# Setting the exchange in a 2p–3d spectrum

You are modelling a free ion with one 2p hole and one 3d electron, using simple model orbitals and no spin–orbit coupling. Light absorbed by the closed-shell ground state reaches only the ¹P term. To imitate screening, you want to lower ¹P by scaling down one Coulomb integral, in steps of 10% and as far as possible.

**Requirements:** ¹P stays highest by at least 0.1 eV, and the spacings among the other five terms don't change.

The figure switches on the direct integrals $F^0$, $F^2$ and the exchange integrals $G^1$, $G^3$ in turn. Energies are measured from $E_0$, the part common to all terms.

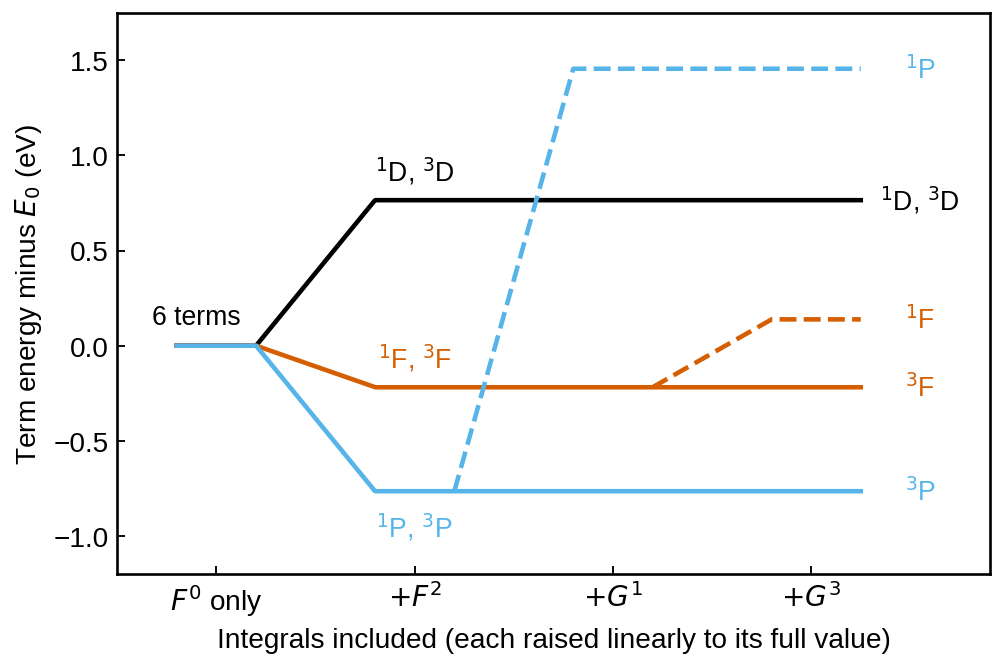

**Step 1: $F^0$.** A single line carries all six terms. Scaling $F^0$ can't change any spacing.

**Step 2: $F^2$.** The line splits in three, by orbital angular momentum $L$. Spin plays no part yet, so each branch holds a singlet and a triplet. Scaling $F^2$ would shift the triplets against each other, which rules it out.

**Step 3: $G^1$.** Only the dashed blue line moves. Exchange of order $k$ raises only the singlet with $L=k$, so $G^1$ is the integral to scale.

**Step 4: $G^3$.** This raises ¹F, so it must keep its full value. One singlet never leaves its triplet: lifting it would take a $G^2$, which parity forbids between p and d. Its black line is therefore a fixed ceiling that ¹P must clear.

**Choose the scale.** The sloping part of the dashed blue line works as a slider for $G^1$, from 0 to 100%. Its crossing with the black line marks the lowest setting at which ¹P can still be on top. From the solid blue line, the black line is about 1.5 eV up, and the full dashed climb is about 2.2 eV.

- At 70%: $0.7\times2.2-1.5\approx0.04$ eV of clearance. Too little.
- At 80%: $0.8\times2.2-1.5\approx0.26$ eV. Enough.

**Choice:** scale $G^1$ to 80% and leave the other integrals alone. ¹P clears the ceiling by about a quarter of an eV, roughly 0.15 eV more than required.